Lateral stiffness of the folded-beam suspension

A shuttle on four folded legs, each made of two equal guided beams joined through a rigid truss, has the lateral stiffness

k = 24EI/L³ = 2Ehw³/L³.

Here L is the length of one beam, w its width in the plane of the chip, h its thickness, E its Young's modulus and I = hw³/12 the second moment of its cross-section. The short argument runs as follows: a guided beam has the stiffness 12EI/L³, two in series have half of that, and four legs in parallel have four times that half. The numbered comments supply the premises and steps behind these words.

1. At "four folded legs": the layout

Let x be the direction of travel, y the direction of the beams and z the normal to the chip. The structure is mirror-symmetric about the line y = 0, so it is enough to describe the half with y > 0. In this half four parallel beams run from their roots on the line y = b to their tips on the line y = b + L. Two of them, the anchor beams, have their roots fixed to the substrate at x = +a and x = −a. The other two, the shuttle beams, have their roots fixed to the shuttle at x = +c and x = −c, with c > a. All four tips are fixed to one bar, the truss, which touches nothing else.

A leg is the path that starts at an anchor, runs out along an anchor beam, passes along the truss and returns along the neighbouring shuttle beam. Each half holds two legs that share one truss. The whole suspension thus has four legs, eight beams and two trusses, and each leg contains a beam length 2L.

The stiffness is defined by F = kX, where F is a static force on the shuttle along x and X is the displacement of the shuttle relative to the substrate.

2. At "beam" and "rigid": the premises

(P1) The eight beams are uniform and linearly elastic, with the same rectangular section of area A = hw. Their stored energy is that of fibres parallel to the beam axis, each stretched or compressed with the modulus E and free to contract sideways.

(P2) Cross-sections stay plane and normal to the deflected axis. This is the Euler–Bernoulli premise, which assigns no energy to shear.

(P3) Displacements and slopes are small, so that strains are taken to first order in them, and the unloaded structure is free of stress.

(P4) The shuttle, the trusses and the anchors are rigid. Each beam is clamped at both ends, so that an end moves and turns with the body to which it is fixed.

(P5) The motion lies in the plane of the chip, and F acts along the line y = 0.

Equilibrium follows from the principle of minimum potential energy for an elastic body: at a prescribed X, all other displacements take the values that minimise the stored energy U, and the force is F = dU/dX. No premise says that the trusses keep their orientation. That has to be derived before the beams may be called guided.

3. At "I = hw³/12": which dimension is cubed

Consider one beam. Let s = y − b be the distance from its root and v(s) the deflection of its axis along x, and let primes denote derivatives with respect to s. Let ξ be the distance of a fibre from the axis, measured along x, with −w/2 ≤ ξ ≤ w/2. Let e be the elongation of the axis. No axial load acts between the ends, so the axial force is constant and the axis has the uniform strain e/L.

By (P2) the section at s turns through the small angle v′. This shifts the fibre at ξ along the beam by −ξv′, and the derivative of the shift adds to the strain:

ε = e/L − ξv″. (1)

By (P1) the energy per unit volume is Eε²/2. When the square of (1) is integrated over the section, the cross term drops out because it is odd in ξ. What remains is

U = EAe²/(2L) + (EI/2) ∫ v″² ds, (2)

with s running from 0 to L and

I = h ∫ ξ² dξ = h · (2/3)(w/2)³ = hw³/12. (3)

The width is cubed because the strain grows across the width, which lies in the direction of the deflection. The thickness enters to the first power because the strain is the same at every z. Equation (2) also shows that stretching and bending store their energies separately.

4. At "E": the modulus of a crystalline film

By (P1), E is the ratio of stress to strain for uniaxial stress along the beam. All eight beams are parallel, so a single value serves even when the film is anisotropic.

For a cubic crystal, let S₁₁, S₁₂ and S₄₄ be the compliances in Voigt notation, with engineering shear strains, and let the film lie in the (001) plane. Stresses in that plane, referred to the cube axes, store the energy density

½ [S₁₁(σ₁₁² + σ₂₂²) + 2S₁₂σ₁₁σ₂₂ + S₄₄σ₁₂²].

For a uniaxial stress σ this must equal σ²/(2E). A beam along [100] has σ₁₁ = σ and no other component. A beam along [110] has σ₁₁ = σ₂₂ = σ₁₂ = σ/2. Inserting these gives

1/E = S₁₁ along [100],
1/E = (S₁₁ + S₁₂)/2 + S₄₄/4 along [110]. (4)

5. At "12EI/L³": one beam with a displaced and turned tip

Let the root keep its orientation, and measure v from the position of the root. Give the tip an offset δ and a slope θ:

v(0) = 0, v′(0) = 0, v(L) = δ, v′(L) = θ.

Add to v a small function ζ(s) whose value and slope vanish at both ends. To first order the bending energy in (2) changes by EI ∫ v″ζ″ ds. Two integrations by parts turn this into EI ∫ v⁗ζ ds, the boundary terms being zero. At the minimum the change vanishes for every such ζ, so v⁗ = 0 and v is a cubic. With t = s/L, the cubic that meets the four end conditions is

v = δ(3t² − 2t³) + Lθ(t³ − t²). (5)

Its second derivative is

v″ = [δ(6 − 12t) + Lθ(6t − 2)]/L².

Over 0 ≤ t ≤ 1 the integral of (6 − 12t)² is 12, that of (6 − 12t)(6t − 2) is −6, and that of (6t − 2)² is 4. With ds = L dt, the bending energy of the beam becomes

B(δ, θ) = (EI/L³)(6δ² − 6Lδθ + 2L²θ²). (6)

The force Q and the moment M that must be applied to the tip, counted positive in the senses of δ and θ, are the derivatives of this energy:

Q = ∂B/∂δ = (EI/L³)(12δ − 6Lθ),
M = ∂B/∂θ = (EI/L²)(−6δ + 4Lθ). (7)

A beam is called guided when its tip moves sideways with θ = 0. Then

Q = k₁δ, with k₁ = 12EI/L³, and M = −6EIδ/L² = −QL/2. (8)

The guide must therefore supply a moment. If the tip were free to turn, M = 0 would give θ = 3δ/(2L) and Q = 3EIδ/L³. A factor of four in the stiffness thus depends on whether the tip turns.

6. At "guided": why the shuttle does not turn

The energy of the suspension is a sum of eight expressions of the form (2), none of which is negative. If the sum is zero, every beam is straight and unstretched. The anchor beams then hold both trusses in their rest positions, and the shuttle beams hold the shuttle in its rest position. Every displacement other than zero therefore costs energy. The energy is a positive definite quadratic form, and a given load has a single equilibrium state.

Reflect that state in the line y = 0. The structure goes into itself, and by (P5) so does the load. The reflected state is an equilibrium under the same load, and so it is the same state. The reflection reverses both the displacement of the shuttle along y and its angle of rotation, so both are zero.

The shuttle thus translates along x. The roots of all eight beams keep their orientation, as (6) requires, and the two halves store equal energies.

7. At "guided" again: why the truss does not turn

The truss of the half y > 0 has three coordinates. Let u be the displacement along x of the line that carries the four tips, and η the displacement along y of the midpoint of that line. Let θ be the angle of rotation, positive when it tilts the y direction towards +x. By (P4) each of the four tips has the slope θ.

A tip at the position x moves along y by η − θx, and the roots do not move along y. The four elongations are therefore η − θa, η + θa, η − θc and η + θc. In the sum of their squares the cross terms cancel, and the stretching energy from (2) is

(EA/L)[2η² + (a² + c²)θ²].

The tip offset is δ = u for an anchor beam. For a shuttle beam it is δ = u − X, because the root has moved by X. Write u = X/2 + q, which defines q without restricting u. The two offsets are then q + X/2 and q − X/2. Their sum is 2q and the sum of their squares is 2q² + X²/2. With two beams of each kind, (6) gives the bending energy

2B(q + X/2, θ) + 2B(q − X/2, θ) = (EI/L³)(6X² + 24q² − 24Lqθ + 8L²θ²).

Complete the square by means of 24q² − 24Lqθ + 8L²θ² = 6(2q − Lθ)² + 2L²θ². The energy of one half is

U/2 = 6EIX²/L³ + (EI/L³)[6(2q − Lθ)² + 2L²θ²] + (EA/L)[2η² + (a² + c²)θ²]. (9)

The first term is fixed by X. All the others are squares with positive coefficients, and they vanish together at

θ = 0, q = 0, η = 0. (10)

This is the minimum. The truss does not turn, it travels half as far as the shuttle, and no beam is stretched. The anchor beams have δ = +X/2 and the shuttle beams have δ = −X/2. All eight are guided beams as a consequence of (P1) to (P5).

8. At "in series" and "in parallel": the result

With (10) inserted in (9), the two halves together store U = 12EIX²/L³. Then F = dU/dX = 24EIX/L³, and with (3)

k = 24EI/L³ = 2Ehw³/L³. (11)

This holds under (P1) to (P5). The distances a, b and c and the axial rigidity EA have dropped out.

The short argument can now be read off. By (8) each beam carries a transverse force of magnitude k₁X/2 = 6EIX/L³, which is F/4. The two beams of a leg carry this same force and their deflections add up to X, which is what "in series" means; the leg has the stiffness k₁/2. The four legs share the same displacement X and their forces add up to F, which is what "in parallel" means. Hence k = 4 · k₁/2 = 2k₁.

The moments that do the guiding can be read off too. The truss applies to each anchor beam the force +F/4 and the moment −FL/8, and to each shuttle beam the force −F/4 and the moment +FL/8. The four forces lie on one line and sum to zero, and the four moments sum to zero. The truss is thus in equilibrium without any outside support: each beam of a leg supplies the guiding moment of the other.

A leg is four times as stiff as a single guided beam of length 2L, for which (8) gives k₁/8. The difference comes from the fold, where the slope is held at zero; the single beam has its greatest slope at that point of its length.

The logarithmic differential of (11) is

dk/k = dE/E + dh/h + 3 dw/w − 3 dL/L, (12)

so a small fractional change of width or length has three times the effect of the same fractional change of thickness.

9. At "small": slope and stress in terms of the travel

Take X > 0 and put θ = 0 and |δ| = X/2 in (5). The magnitude of the slope is 3Xt(1 − t)/L, which is greatest at the middle of the beam. The magnitude of the curvature is 3X|1 − 2t|/L², which is greatest at the two ends. By (1) the stress of largest magnitude is found there, in the side faces ξ = ±w/2. The two maxima are

|v′|max = 3X/(4L), σmax = 3EwX/(2L²). (13)

The premise of small slopes is therefore the condition that X be small compared with L.

10. At "folded": where the shortening of the beams goes

Extend (P3) by keeping the term of second order in the slope in the strain of the axis, with the bending energy unchanged. An element ds of the axis that has the slope v′ is lengthened by the factor √(1 + v′²), which is 1 + v′²/2 to this order. In (2) the elongation e is then replaced by e + Δ, where e is still the relative displacement of the ends along y and

Δ = ½ ∫ v′² ds.

A beam that is to stay unstretched must let its ends approach each other by Δ. For the guided shape, v′ = 6δt(1 − t)/L, and the integral of 36t²(1 − t)² from 0 to 1 is 6/5. Hence

Δ = 3δ²/(5L) = 3X²/(20L). (14)

This depends on the square of δ, so it is the same for anchor beams and shuttle beams. The truss can move towards the shuttle by that amount, η = −Δ, and then e + Δ = 0 in all four beams at once. The stretching energy is zero, and the bending energy still has the least value that (9) allows. Among mirror-symmetric states this is again the minimum, so stretching adds no term in X³ to F = kX.

To see what this freedom is worth, suppose that the trusses were held at η = 0. Use the rule of first-order perturbation: a small added energy changes the minimum by its value in the unperturbed state, because the original energy is stationary there. The eight beams would store the additional energy 8 · EAΔ²/(2L) = 9EAX⁴/(100L³). Its derivative is 9EAX³/(25L³), and comparison with (11) gives, to the order X³,

F = kX [1 + (9/50)(X/w)²] (trusses held). (15)

With held trusses the scale of travel for a linear response would thus be the width w. The free truss removes this term.

11. At "free of stress": a film on a heated substrate

Let E and all dimensions be those of the stress-free film at the operating temperature. Let εₘ be the small, uniform amount by which the free strain of the film exceeds that of the substrate, taken equal along x and y. The shuttle and the trusses are made of the same film as the beams. Relative to the stress-free film, an anchor at (x, y) is then displaced by (−εₘx, −εₘy).

First repeat comment 7 with these anchor displacements and with linear strains. Along x, the offsets of the two anchor beams become u + εₘa and u − εₘa. By (6) their bending energies add up to 2B(u, θ) + 12EIεₘ²a²/L³. The extra term is a constant and exerts no force on the truss or the shuttle. Along y, each anchor beam gains the elongation εₘb, so the stretching energy of the half becomes

(EA/L)[(η + εₘb)² + η² + (a² + c²)θ²].

The minimum lies at q = 0, θ = 0 and η = −εₘb/2. The anchor beams are elongated by εₘb/2 and the shuttle beams by −εₘb/2. With tension counted positive, the axial forces N = EAe/L are

N = +EAεₘb/(2L) in the anchor beams,
N = −EAεₘb/(2L) in the shuttle beams. (16)

A straight beam with both ends fixed to the substrate would have the strain −εₘ and the force −EAεₘ. Folding multiplies the magnitude of the force by b/(2L).

Now restore Δ as in comment 10. The stretching energy EA(e + Δ)²/(2L) of a beam contains the cross term NΔ, which by (14) equals ½ · (6N/(5L)) · δ². To first order in N, the stiffness of a guided beam is therefore

k₁ + 6N/(5L). (17)

With (16) and k₁ = Ehw³/L³, the fractional change is +r for an anchor beam and −r for a shuttle beam, where

r = 3εₘbL/(5w²). (18)

Take |r| small compared with 1 and apply the perturbation rule to the whole suspension. In the unperturbed state all eight beams have the same Δ, and the eight forces (16) sum to zero. The added energy, the sum of NΔ over the beams, is zero. The mismatch therefore leaves k unchanged to first order in εₘ.

Temperature still enters (11) through E and the dimensions. If heating from T₀ to T multiplies every length of the film by 1 + λ, then hw³/L³ is multiplied by 1 + λ, and

k(T)/k(T₀) = (1 + λ) E(T)/E(T₀). (19)

12. At "F = kX": the mass that goes with this stiffness

For a resonator, let the shuttle have the mass m₁, the two trusses together the mass m₂, and the eight beams together the mass m₃, spread uniformly along them. Assume undamped motion under (P1) to (P5), and assign no rotary inertia to the beam sections. Take the static deflection as a trial shape, and write g(t) = 3t² − 2t³. The integral of g from 0 to 1 is 1/2 and that of g² is 13/35.

When the shuttle has the velocity V, the trusses have the velocity V/2. A point of an anchor beam has the velocity Vg/2, and a point of a shuttle beam has V(1 − g/2). The mean square velocities along the two kinds of beam are

V² · (1/4)(13/35) = (13/140)V²,
V² · (1 − 1/2 + 13/140) = (83/140)V².

There are four beams of each kind, so the mean over all beams is (12/35)V². The kinetic energy is mV²/2, with

m = m₁ + m₂/4 + (12/35)m₃. (20)

Equating the greatest kinetic energy of a harmonic oscillation to its greatest elastic energy gives the Rayleigh frequency

f₀ = (1/(2π)) √(k/m). (21)

By Rayleigh's principle, f₀ is an upper bound on the lowest natural frequency of the in-plane motion of this model.

13. Numerical illustration: a model of a 3C silicon carbide resonator at high temperature

Represent the silicon carbide layer by a model film with three assumed parameters at the operating temperature: a modulus E = 400 GPa along the beams, a density ρ = 3200 kg/m³ and a mismatch strain εₘ = 0.0004 against the substrate. The results below belong to this model and are not measured properties of the material.

The beams have L = 150 µm, w = 3 µm and h = 4 µm. Their roots lie at a = 20 µm, c = 45 µm and b = 10 µm. Equation (3) gives I = 9 µm⁴. By (8) one guided beam has k₁ = 12.8 N/m, so one leg has 6.40 N/m. By (11) the suspension has

k = 25.6 N/m.

A travel X = 3 µm requires the force F = 7.68 × 10⁻⁵ N and moves each truss by 1.50 µm along x. By (13) the greatest slope is 0.0150 and the greatest bending stress is 240 MPa. By (14) each truss also moves 9 nm towards the shuttle. If the trusses were denied this small motion, the cubic term of (15) would add 18 % to the force.

The force F is plotted against the travel X for free trusses, from (11), and for held trusses, from (15), with E = 400 GPa, L = 150 µm, w = 3 µm and h = 4 µm. Both curves start with the slope k = 25.6 N/m. The free suspension keeps this slope, whereas the held one stiffens visibly once X is comparable with the width w, although X is still small compared with L.

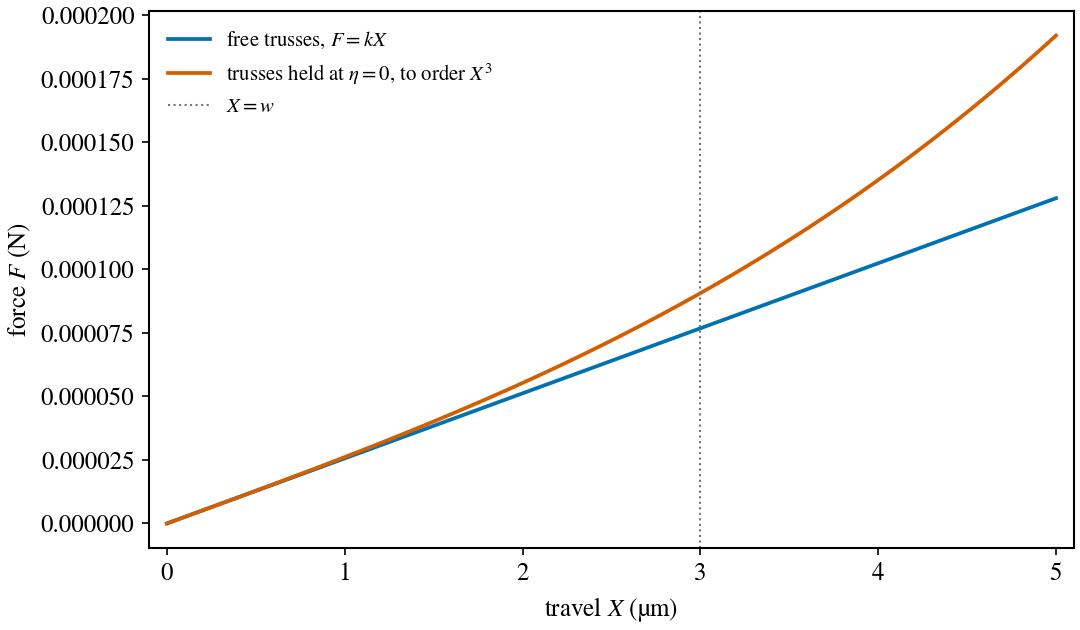

By (16) the mismatch produces axial forces of magnitude 6.40 × 10⁻⁵ N, against 0.00192 N in a straight beam fixed to the substrate at both ends. To first order, (18) makes each anchor beam stiffer by 4.0 % and each shuttle beam softer by the same fraction, and the two changes cancel in k.

Let the shuttle cover an area of 8000 µm² and the two trusses together 2400 µm², all at the thickness h. Then m₁ = 1.02 × 10⁻¹⁰ kg, m₂ = 3.07 × 10⁻¹¹ kg and m₃ = 8ρhwL = 4.61 × 10⁻¹¹ kg. Equation (20) gives m = 1.26 × 10⁻¹⁰ kg, and with k = 25.6 N/m equation (21) gives the Rayleigh frequency f₀ = 71.8 kHz.